\paragraph{A wrong attempt.}
The attempt in this comment is wrong, and so is its answer, Eq.~\eqref{eq:wronglevels}. Its premises, up to and including Eq.~\eqref{eq:wh}, are sound and are kept throughout.

Take two real, normalised basis functions $\chi_1,\chi_2$ with overlap $S=\langle\chi_1|\chi_2\rangle$, where $0<S<1$. Let $H_{ij}=\langle\chi_i|\hat h|\chi_j\rangle$ be the real symmetric matrix $\mathbf H$ of the one-electron operator whose orbitals start the self-consistent-field (SCF) iteration. Energies are measured from an electron at rest at infinity, and $H_{11}$ and $H_{22}$ are taken to be negative. With a constant $K>0$, the Wolfsberg--Helmholz guess sets
\begin{equation}
\beta\equiv H_{12}=KS\,\frac{H_{11}+H_{22}}{2}.
\label{eq:wh}
\end{equation}
For the $\pi$ bond of ethylene, $\chi_1$ and $\chi_2$ are equivalent carbon $2p$ functions perpendicular to the molecular plane, so $H_{11}=H_{22}=\alpha<0$ and $\beta=KS\alpha$. The attempt seeks orbitals $\psi=c_1\chi_1+c_2\chi_2$ by diagonalising $\mathbf H$:
\begin{equation}
\det(\mathbf H-\tilde E\,\mathbf 1)=(\alpha-\tilde E)^2-\beta^2=0
\qquad\text{(wrong)}.
\label{eq:wrongsecular}
\end{equation}
A tilde marks its results. The eigenvectors are $(1,\pm1)/\sqrt2$, with levels
\begin{equation}
\tilde E_\pm=\alpha(1\pm KS)
\qquad\text{(wrong)}.
\label{eq:wronglevels}
\end{equation}
These lie at equal distances $\tilde\Delta=|\alpha|KS$ below and above $\alpha$, and the symmetric combination appears to be stabilised for every $K>0$.

\paragraph{Beside Eq.~\eqref{eq:wronglevels}: the symptom.}
The mean energy of any orbital in this basis is
\begin{equation}
E(\mathbf c)=\frac{\langle\psi|\hat h|\psi\rangle}{\langle\psi|\psi\rangle}
=\alpha\,\frac{c_1^2+c_2^2+2KS\,c_1c_2}{c_1^2+c_2^2+2S\,c_1c_2}.
\label{eq:quotient}
\end{equation}
Put $K=1$. The fraction equals one, so every combination has the energy $\alpha$ and there is no splitting. Equation~\eqref{eq:wronglevels} nevertheless gives a splitting of $2|\alpha|S$, with a lower level that no orbital in the basis attains.

The electron count fails as well. The function $(\chi_1+\chi_2)/\sqrt2$ has squared norm $1+S$, so occupying it twice gives a density that integrates to $2(1+S)$ electrons.

\paragraph{Beside Eq.~\eqref{eq:wrongsecular}: the faulty line.}
The unit matrix in Eq.~\eqref{eq:wrongsecular} stands where the overlap matrix belongs. Write $E(\mathbf c)=\mathbf c^{T}\mathbf H\mathbf c/\mathbf c^{T}\mathbf S\mathbf c$. Its gradient is $2(\mathbf H\mathbf c-E\,\mathbf S\mathbf c)/\mathbf c^{T}\mathbf S\mathbf c$, so the stationary orbitals obey
\begin{equation}
\mathbf H\mathbf c=E\,\mathbf S\mathbf c,
\qquad
\mathbf S=\begin{pmatrix}1&S\\ S&1\end{pmatrix}.
\label{eq:general}
\end{equation}
The off-diagonal element of the secular determinant is therefore $\beta-ES$. The attempt keeps the overlap inside $\beta$ and discards it in $ES$, although both terms are of first order in $S$. At $E=\alpha$ the element is $(K-1)S\alpha$, where the attempt has $KS\alpha$.

\paragraph{Beside Eq.~\eqref{eq:general}: the mended derivation.}
A nonzero solution requires
\begin{equation}
\det(\mathbf H-E\,\mathbf S)=(\alpha-E)^2-(\beta-ES)^2=0.
\label{eq:secular}
\end{equation}
The difference of squares factorises into the two conditions $\alpha-E=\mp(\beta-ES)$, that is, $E(1\pm S)=\alpha\pm\beta$. Inserting $\beta=KS\alpha$ and normalising with $\mathbf c^{T}\mathbf S\mathbf c=1$ gives
\begin{equation}
E_\pm=\alpha\,\frac{1\pm KS}{1\pm S},
\qquad
\psi_\pm=\frac{\chi_1\pm\chi_2}{\sqrt{2(1\pm S)}}.
\label{eq:levels}
\end{equation}
Both symptoms disappear: $E_+=E_-=\alpha$ at $K=1$, and the doubly occupied $\psi_+$ holds two electrons.

\paragraph{Beside Eq.~\eqref{eq:levels}: why $K$ must exceed one.}
Define the bonding stabilisation $\Delta_b=\alpha-E_+$ and the antibonding shift $\Delta_a=E_--\alpha$. Since $\alpha=-|\alpha|$,
\begin{equation}
\Delta_b=\frac{|\alpha|(K-1)S}{1+S},
\qquad
\Delta_a=\frac{|\alpha|(K-1)S}{1-S}.
\label{eq:shifts}
\end{equation}
Both are positive for $K>1$. For $K<1$ both are negative, and filling the lower level would start the SCF iteration from $\psi_-$, which has a node between the atoms. From here on take $K>1$. The ratio of the shifts and the gap $G=E_--E_+$ are
\begin{equation}
\frac{\Delta_a}{\Delta_b}=\frac{1+S}{1-S}>1,
\qquad
G=\frac{2|\alpha|(K-1)S}{1-S^2}.
\label{eq:gap}
\end{equation}
The antibonding level thus rises further than the bonding level falls, by a factor independent of $\alpha$ and $K$. With two electrons in each orbital, the sum of the occupied levels exceeds $4\alpha$ by $2(\Delta_a-\Delta_b)=4|\alpha|(K-1)S^2/(1-S^2)$. The wrong levels give zero for this excess.

\paragraph{Beside Eq.~\eqref{eq:secular}: when a unit matrix is allowed.}
It is allowed after the basis has been orthonormalised, which also changes $\mathbf H$. In the homonuclear case $\mathbf H$ and $\mathbf S$ share the eigenvectors $(1,\pm1)/\sqrt2$, with eigenvalues $\alpha\pm\beta$ and $1\pm S$. The matrix $\mathbf S^{-1/2}\mathbf H\mathbf S^{-1/2}$ of L\"owdin's orthonormal basis therefore has the eigenvalues $E_\pm$ on these vectors. Its diagonal and off-diagonal elements are $(E_+\pm E_-)/2$, namely
\begin{equation}
\alpha'=\alpha\,\frac{1-KS^2}{1-S^2},
\qquad
\beta'=\alpha\,\frac{(K-1)S}{1-S^2}.
\label{eq:lowdin}
\end{equation}
The levels $\alpha'\pm\beta'$ are symmetric about $\alpha'$, which lies above $\alpha$.

\paragraph{Beside Eq.~\eqref{eq:wh}: unequal atoms.}
Let $H_{11}=\bar\alpha-\delta$ and $H_{22}=\bar\alpha+\delta$ with $\delta\ge0$, so that $\beta=KS\bar\alpha$. The determinant of Eq.~\eqref{eq:general} is $(\bar\alpha-E)^2-\delta^2-S^2(K\bar\alpha-E)^2$. Setting it to zero gives the quadratic
\begin{equation}
(1-S^2)E^2-2\bar\alpha(1-KS^2)E+\bar\alpha^2(1-K^2S^2)-\delta^2=0.
\label{eq:quadratic}
\end{equation}
The identity $(1-KS^2)^2-(1-S^2)(1-K^2S^2)=(K-1)^2S^2$ simplifies its discriminant. With $E_+$ again the lower level,
\begin{equation}
E_\pm=\frac{\bar\alpha(1-KS^2)\mp\sqrt{\bar\alpha^2(K-1)^2S^2+(1-S^2)\delta^2}}{1-S^2}.
\label{eq:hetero}
\end{equation}
At $\delta=0$ the square root equals $-\bar\alpha(K-1)S$, and Eq.~\eqref{eq:levels} is recovered.

\paragraph{Beside $S$: a model of the ethylene $\pi$ bond.}
Place the two centres a distance $R$ apart on the $z$ axis and take Slater functions $\chi_i=(\zeta^5/\pi)^{1/2}\,x\,e^{-\zeta r_i}$, where $r_i$ is the distance from centre $i$. Use the coordinates $u=(r_1+r_2)/R$, $w=(r_1-r_2)/R$ and the azimuth $\phi$. Then $x^2=(R/2)^2(u^2-1)(1-w^2)\cos^2\phi$, and the volume element is $(R/2)^3(u^2-w^2)\,du\,dw\,d\phi$. With $p=\zeta R$, integration over $\phi$ and $w$ leaves
\begin{equation}
\begin{split}
S&=\frac{p^5}{32}\int_1^\infty(u^2-1)\left(\frac{4u^2}{3}-\frac{4}{15}\right)e^{-pu}\,du\\
&=e^{-p}\left(1+p+\frac{2p^2}{5}+\frac{p^3}{15}\right).
\end{split}
\label{eq:overlap}
\end{equation}
Assume the model parameters $R=1.35$~\AA, $\zeta=3$~\AA$^{-1}$, $\alpha=-11$~eV and $K=1.75$. They give $p=4.05$, $S=0.279$ and $\beta=-5.38$~eV. All numbers below belong to this model and its starting guess.

\paragraph{Beside Eqs.~\eqref{eq:wronglevels} and \eqref{eq:levels}: the size of the error.}
Comparison of the two equations gives $\tilde E_\pm=(1\pm S)E_\pm$, so the error in each level is $\pm SE_\pm$. In electronvolts:

\begin{center}
\begin{tabular}{lrrr}
\hline
Quantity & Wrong & Mended & Wrong minus mended\\
\hline
$E_+$ & $-16.38$ & $-12.80$ & $-3.58$\\
$E_-$ & $-5.62$ & $-7.80$ & $2.18$\\
$\Delta_b$ & $5.38$ & $1.80$ & $3.58$\\
$\Delta_a$ & $5.38$ & $3.20$ & $2.18$\\
$G$ & $10.76$ & $5.00$ & $5.76$\\
\hline
\end{tabular}
\end{center}

The mended ratio $\Delta_a/\Delta_b$ is $1.78$, where the attempt gives one. The attempt overstates the stabilisation and the gap by the factors
\begin{equation}
\frac{\tilde\Delta}{\Delta_b}=\frac{K(1+S)}{K-1}=2.99,
\qquad
\frac{\tilde G}{G}=\frac{K(1-S^2)}{K-1}=2.15.
\label{eq:factors}
\end{equation}
A small overlap does not remove this relative error: as $S\to0$, both factors tend to $K/(K-1)=2.33$.

The wrong levels $\tilde E_\pm$ are compared with the mended levels $E_\pm$ as functions of the overlap, at fixed $\alpha=-11$~eV and $K=1.75$, with the model value $S=0.279$ marked. The wrong levels follow straight lines placed symmetrically about $\alpha$, whereas the mended antibonding level rises further than the bonding level falls. The two pairs part company from the start, since their slopes at $S=0$ already differ by the factor $2.33$.

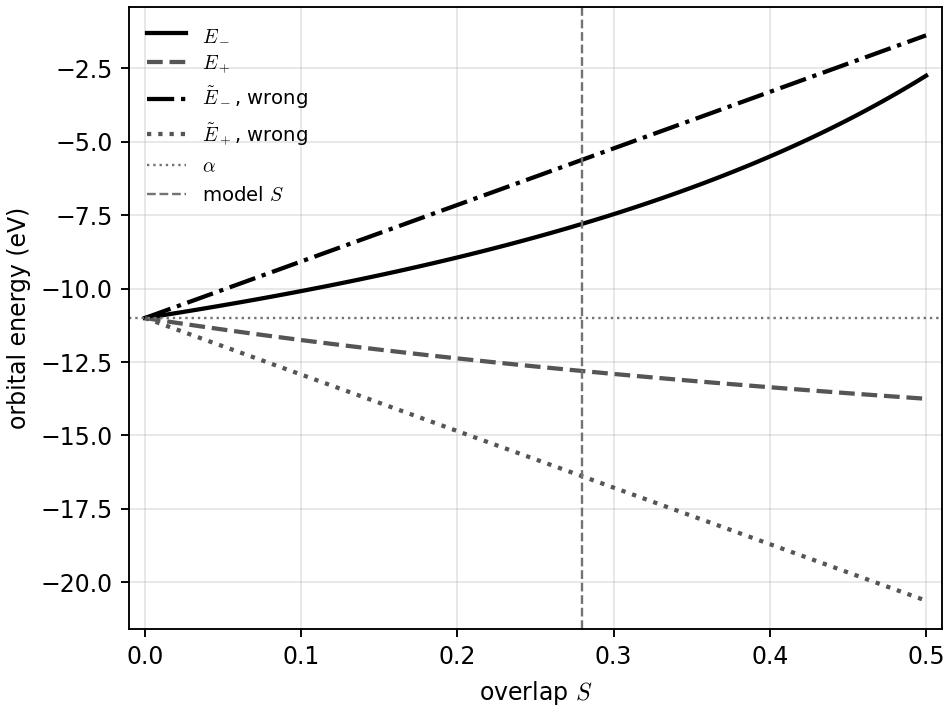

\paragraph{Beside Eq.~\eqref{eq:hetero}: what reaches the first SCF step.}
For equivalent atoms the wrong and mended coefficient vectors are parallel, so renormalising with $\mathbf S$ repairs the starting density. For unequal atoms, the second row of Eq.~\eqref{eq:general} and its counterpart without $\mathbf S$ give for the lower orbital
\begin{equation}
\frac{c_2}{c_1}=\frac{\beta-E_+S}{E_+-H_{22}},
\qquad
\frac{\tilde c_2}{\tilde c_1}=\frac{\beta}{\tilde E_+-H_{22}},
\label{eq:ratios}
\end{equation}
where $\tilde E_+=\bar\alpha-\sqrt{\delta^2+\beta^2}$. Polarise the model bond by an assumed $\delta=1$~eV, keeping $S$, $K$ and $\bar\alpha=\alpha$. The mended lower level is $-13.01$~eV with $c_2/c_1=0.579$; the wrong one is $-16.47$~eV with $\tilde c_2/\tilde c_1=0.831$. The wrong orbital is less polarised towards atom 1. Renormalisation leaves a coefficient ratio unchanged, so here the slip passes into the starting density.